# Office hours: the Maxwell-stress strain of an electroded film

**Student:** A voltage $V$ sits across a dielectric film. Opposite charges on its two faces attract with a pressure $\tfrac12\varepsilon_0\varepsilon_rE^2$. I divide by Young's modulus $Y$ and expect a thickness strain $-\varepsilon_0\varepsilon_rE^2/(2Y)$. What could be missing?

**Lecturer:** The work done when the film changes its area. Let us fix the premises and then count all the work.

1. The film is homogeneous, isotropic and linearly elastic, with Young's modulus $Y>0$ and Poisson ratio $0\le\nu<\tfrac12$. The value $\nu=\tfrac12$ is reached as a limit at the end.
2. The film is free: no external mechanical force acts on its faces or edges.
3. The electrodes are compliant. They cover both faces, stretch with them, and carry no mechanical tension.
4. The dielectric is linear and lossless, without free charge inside. Its permittivity $\varepsilon=\varepsilon_0\varepsilon_r$ is a scalar that does not change with strain.
5. The field is that of a parallel-plate capacitor, uniform between the electrodes and zero outside. Fringe fields are left out.
6. The temperature is constant, so the energies below are free energies and $Y$, $\nu$ and $\varepsilon$ are isothermal quantities.
7. Strains are small, and we keep terms of first order in $\varepsilon E^2/Y$.

Axis 3 is normal to the film; axes 1 and 2 lie in its plane. Strains $x_{ij}$ are measured from the state without voltage, and extension is positive. Tensile stress is positive. The initial thickness is $d_0$, the initial area $A_0$, and $E=V/d_0$.

## The energy

**Student:** With a voltage source attached, energy flows in and out. Which energy has to be stationary?

**Lecturer:** That of film and source together. Let $w$ be the elastic energy per initial volume, $C$ the capacitance and $Q$ the charge. The capacitor stores $Q^2/(2C)$. A source that has delivered $Q$ at voltage $V$ has lost the energy $QV$. Up to a constant,

$$\Psi(x,Q)=A_0d_0\,w(x)+\frac{Q^2}{2C(x)}-QV .$$

Stationarity with respect to $Q$ gives $Q/C-V=0$, hence $Q=CV$. Stationarity with respect to a normal strain $x_{ii}$ gives

$$A_0d_0\frac{\partial w}{\partial x_{ii}}=\frac{Q^2}{2C^2}\frac{\partial C}{\partial x_{ii}}=\frac{V^2}{2}\frac{\partial C}{\partial x_{ii}} .$$

The derivative $s_{ii}=\partial w/\partial x_{ii}$ is the elastic stress, the stress that Hooke's law connects with the strain. No sum over $i$ is meant.

**Student:** Suppose I charge the film and then disconnect the source. Does the sign turn round?

**Lecturer:** No. At fixed charge the term $-QV$ is absent, and the energy is $A_0d_0w+Q^2/(2C)$. Its derivative with respect to strain gives the same equation, with $V=Q/C$ now the voltage across the film. The stress depends on the field present, not on how the field is maintained.

## The two stresses

**Lecturer:** The stretched film has side lengths multiplied by $1+x_{11}$ and $1+x_{22}$, and thickness multiplied by $1+x_{33}$. The electrodes follow the faces, so

$$C=\frac{\varepsilon A_0}{d_0}\,\frac{(1+x_{11})(1+x_{22})}{1+x_{33}} .$$

At zero strain the derivatives are

$$\frac{\partial C}{\partial x_{11}}=\frac{\partial C}{\partial x_{22}}=+\frac{\varepsilon A_0}{d_0},\qquad
\frac{\partial C}{\partial x_{33}}=-\frac{\varepsilon A_0}{d_0}.$$

Insert them in the equilibrium condition and divide by $A_0d_0$. With $V/d_0=E$,

$$s_{11}=s_{22}=+\tfrac12\varepsilon E^2,\qquad s_{33}=-\tfrac12\varepsilon E^2 .$$

Your pressure is the last of these. The other two are an equally large in-plane tension.

**Student:** You evaluated the derivatives at zero strain, but the film is strained. The field itself rises when the film thins at fixed voltage.

**Lecturer:** At finite strain each derivative acquires a correction factor $1+O(x)$. The strains we seek are of order $\varepsilon E^2/Y$. The correction therefore changes the stress by a term of order $(\varepsilon E^2)^2/Y$, and the strain by a term of order $(\varepsilon E^2/Y)^2$. Premise 7 drops it.

**Student:** And shear strains? You never varied them.

**Lecturer:** Reverse axis 1. This changes the sign of $x_{12}$ and $x_{13}$ but leaves the capacitance as it was. So $C$ has no term linear in either of them. Reversing axis 2 shows the same for $x_{23}$. The electrical load on the shears vanishes to first order, and in an isotropic solid normal stresses produce no shear strain along these axes. The shears are zero.

## Is the in-plane tension real?

**Student:** I still distrust the tension. The field points along axis 3. What pulls sideways?

**Lecturer:** Let us find the same stress from a balance of forces. For a linear dielectric with strain-independent permittivity the Maxwell stress is

$$T_{ij}=\varepsilon E_iE_j-\tfrac12\varepsilon E^2\delta_{ij}.$$

With the field along axis 3 this gives

$$T_{33}=\varepsilon E^2-\tfrac12\varepsilon E^2=+\tfrac12\varepsilon E^2,\qquad T_{11}=T_{22}=-\tfrac12\varepsilon E^2 .$$

Now cut the film in thought by a plane normal to axis 1, far from its edges, and continue the plane into the space above and below. The half on one side is at rest, so the total force across the plane must vanish. Outside the electrodes there is no field at the cut, and the electrodes carry no tension. What remains is the elastic and the Maxwell stress inside the film:

$$(s_{11}+T_{11})\,d_0=0\quad\Rightarrow\quad s_{11}=+\tfrac12\varepsilon E^2 .$$

**Student:** So the field pushes outward along the plane, and the stretched solid pulls back.

**Lecturer:** Yes. The same argument for a plane parallel to the electrodes, halfway through the film, gives $s_{33}+T_{33}=0$ and hence $s_{33}=-\tfrac12\varepsilon E^2$. Both routes agree in all components.

**Student:** Where did the strain-independence of the permittivity enter the energy route?

**Lecturer:** When we differentiated $C$. If $\varepsilon$ depended on strain, the product rule would give one further term for each direction:

$$s_{ii}=\pm\tfrac12\varepsilon E^2+\tfrac12E^2\frac{\partial\varepsilon}{\partial x_{ii}},$$

with the plus sign for $i=1,2$ and the minus sign for $i=3$. Here $\varepsilon$ in the second term is the component that relates $D_3$ to $E_3$. Premise 4 sets that term to zero. What we compute is the Maxwell-stress part of the strain.

## From stress to strain

**Lecturer:** Hooke's law for an isotropic solid reads

$$x_{11}=\frac{s_{11}-\nu(s_{22}+s_{33})}{Y},\qquad
x_{33}=\frac{s_{33}-\nu(s_{11}+s_{22})}{Y}.$$

Write $p=\varepsilon_0\varepsilon_rE^2$ for short. In the plane, the contributions of $s_{22}$ and $s_{33}$ cancel:

$$x_{11}=\frac1Y\left[\frac p2-\nu\left(\frac p2-\frac p2\right)\right]=\frac{p}{2Y}.$$

Across the film, the two tensions add to the thinning:

$$x_{33}=\frac1Y\left[-\frac p2-\nu\left(\frac p2+\frac p2\right)\right]=-\frac{(1+2\nu)\,p}{2Y}.$$

By symmetry $x_{22}=x_{11}$. The result is

$$\boxed{\,x_{33}=-\frac{(1+2\nu)\,\varepsilon_0\varepsilon_rE^2}{2Y},\qquad x_{11}=x_{22}=\frac{\varepsilon_0\varepsilon_rE^2}{2Y}\,}$$

**Student:** My estimate lacked the factor $1+2\nu$. But it is odd that $x_{11}$ contains no Poisson ratio. If I squeeze a solid with $\nu=0$, it does not widen.

**Lecturer:** It does not widen under a squeeze alone. Here it is also pulled along the plane by $s_{11}$, and for $\nu=0$ that tension supplies the whole of $x_{11}$. For other values of $\nu$ the squeeze adds $\nu p/(2Y)$ to $x_{11}$, while the tension along axis 2 removes the same amount.

**Student:** Then what happens to the volume?

**Lecturer:** To first order the relative volume change is the sum of the normal strains:

$$x_{11}+x_{22}+x_{33}=\frac{p}{2Y}\,\bigl[2-(1+2\nu)\bigr]=\frac{(1-2\nu)\,p}{2Y}.$$

For $\nu<\tfrac12$ it is positive. The film thins, yet its volume grows.

## The effective pressure

**Student:** I have seen the load written as a pressure $\varepsilon_0\varepsilon_rE^2$ on the faces, without the one half. Is that a different theory?

**Lecturer:** It is the limit $\nu\to\tfrac12$ of ours. In that limit

$$x_{33}\to-\frac pY,\qquad x_{11}\to\frac{p}{2Y}.$$

Compare a film without field, pressed on its faces by a mechanical pressure $P$. Its stresses are $s_{33}=-P$ and $s_{11}=s_{22}=0$, so $x_{33}=-P/Y$ and $x_{11}=\nu P/Y$. With $\nu=\tfrac12$ and $P=p$ both strains coincide with ours. The effective pressure is $\varepsilon_0\varepsilon_rE^2$.

**Student:** How can a tension in the plane turn into additional pressure on the faces?

**Lecturer:** Add the same stress $h$ to all three normal stresses. Hooke's law changes each normal strain by $(1-2\nu)h/Y$, which vanishes as $\nu\to\tfrac12$. Choose $h=-p/2$:

$$\left(\frac p2,\ \frac p2,\ -\frac p2\right)+\left(-\frac p2,\ -\frac p2,\ -\frac p2\right)=(0,\,0,\,-p).$$

For an incompressible film the two sets of stresses produce the same strains. The in-plane tension has been traded for a second half of face pressure.

**Student:** Could I use some other effective pressure when $\nu$ is below one half?

**Lecturer:** Let us try to match both strains. The thinning requires $P=(1+2\nu)p/2$. The widening requires $\nu P=p/2$. Together they demand

$$\nu(1+2\nu)=1\quad\Longleftrightarrow\quad(2\nu-1)(\nu+1)=0 .$$

Between $0$ and $\tfrac12$ the one solution is $\nu=\tfrac12$. For a smaller $\nu$ you can match the thinning with a face pressure, but then the widening comes out wrong.

## Where the rigid-plate value belongs

**Student:** So was my original pressure of $\tfrac12\varepsilon_0\varepsilon_rE^2$ wrong?

**Lecturer:** It answers a different question. Replace the compliant electrodes by rigid plates of area $A_0$, lubricated so that the film slides between them without friction. The film widens past the plate edges, but the electrode area stays fixed. The capacitance is then

$$C=\frac{\varepsilon A_0}{d_0(1+x_{33})},$$

which does not depend on $x_{11}$ or $x_{22}$. The equilibrium condition gives $s_{11}=s_{22}=0$ and $s_{33}=-p/2$. Hence

$$x_{33}^{\text{slide}}=-\frac{p}{2Y},$$

which is your estimate. The free film with compliant electrodes thins $1+2\nu$ times as much, and this factor tends to two for $\nu\to\tfrac12$.

**Student:** And if the rigid plates are glued to the film?

**Lecturer:** Then $x_{11}=x_{22}=0$, and the plates supply whatever in-plane stress is needed. Varying $x_{33}$ still gives $s_{33}=-p/2$. With $s_{11}=s_{22}$, the condition $x_{11}=0$ reads $s_{11}-\nu(s_{11}+s_{33})=0$, so $s_{11}=\nu s_{33}/(1-\nu)$. Then

$$x_{33}^{\text{glued}}=\frac{s_{33}}{Y}\left(1-\frac{2\nu^2}{1-\nu}\right)=-\frac{p}{2Y}\,\frac{(1+\nu)(1-2\nu)}{1-\nu}.$$

This tends to zero as $\nu\to\tfrac12$: an incompressible film that cannot widen cannot thin. The pressure on the faces is the same in all three cases. The lateral condition decides what strain it produces.

The three curves start from a common point at $\nu=0$, where the lateral condition makes no difference to the thinning. Plotted is $-x_{33}$ in units of $p/(2Y)$ against the Poisson ratio, with $p$ and $Y$ held fixed. Towards $\nu=\tfrac12$ the free film rises to twice the value for lubricated plates, while the glued film falls to zero.

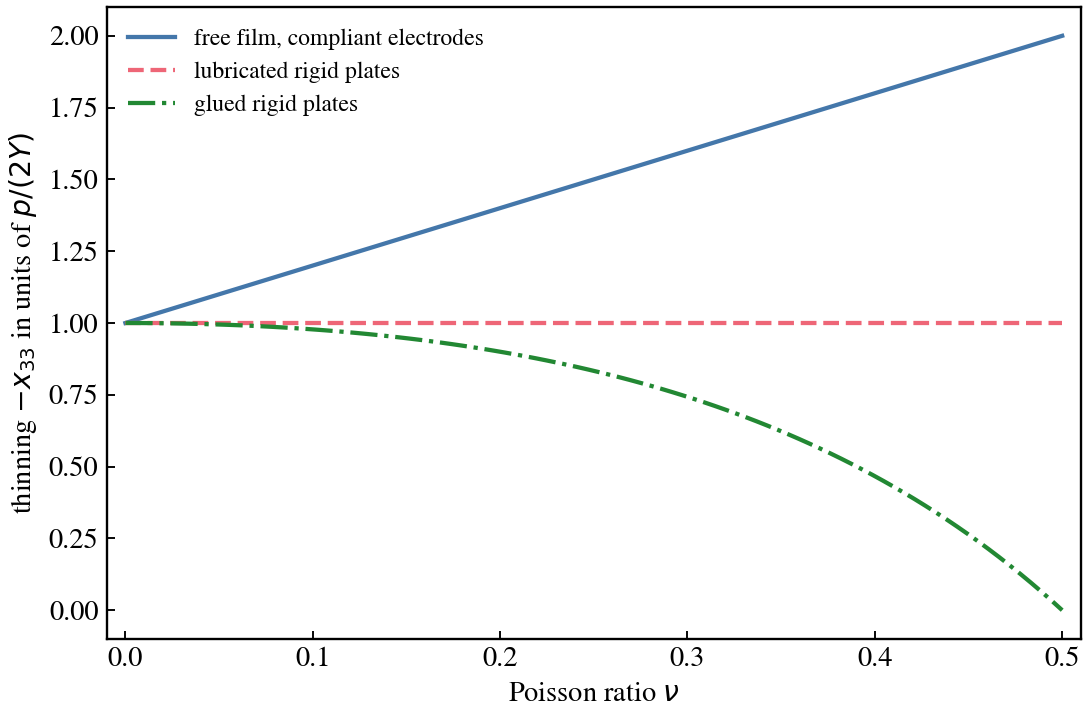

## A polyethylene capacitor film

**Student:** Let me put in numbers for a polyethylene capacitor film.

**Lecturer:** We treat a model film of that kind. Its thickness is given as 6000 nm and the voltage as 1200 V. As parameters of the model we assume a relative permittivity of 2.3, a Young's modulus of 1 GPa and a Poisson ratio of 0.45. We also assume that its electrodes are compliant in the sense of premise 3.

**Student:** The field is $E=V/d_0=$ 0.200 V/nm. This gives $p=\varepsilon_0\varepsilon_rE^2=$ 0.815 MPa, and the rigid-plate attraction $p/2$ is 0.407 MPa. The expansion parameter $p/Y$ is 8.15 × 10⁻⁴.

**Lecturer:** Now the strains.

**Student:** In the plane, $x_{11}=p/(2Y)=$ 4.07 × 10⁻⁴. Across the film, $x_{33}=-(1+2\nu)p/(2Y)=$ −7.74 × 10⁻⁴. The thickness changes by $x_{33}d_0=$ −4.64 nm. With lubricated rigid plates it would change by −2.44 nm.

**Lecturer:** And the volume?

**Student:** It grows by the fraction $(1-2\nu)p/(2Y)=$ 4.07 × 10⁻⁵. A face pressure of $(1+2\nu)p/2=$ 0.774 MPa would thin this model film equally. That lies between the rigid-plate value $p/2$ and the incompressible value $p$, as it must for a Poisson ratio between zero and one half.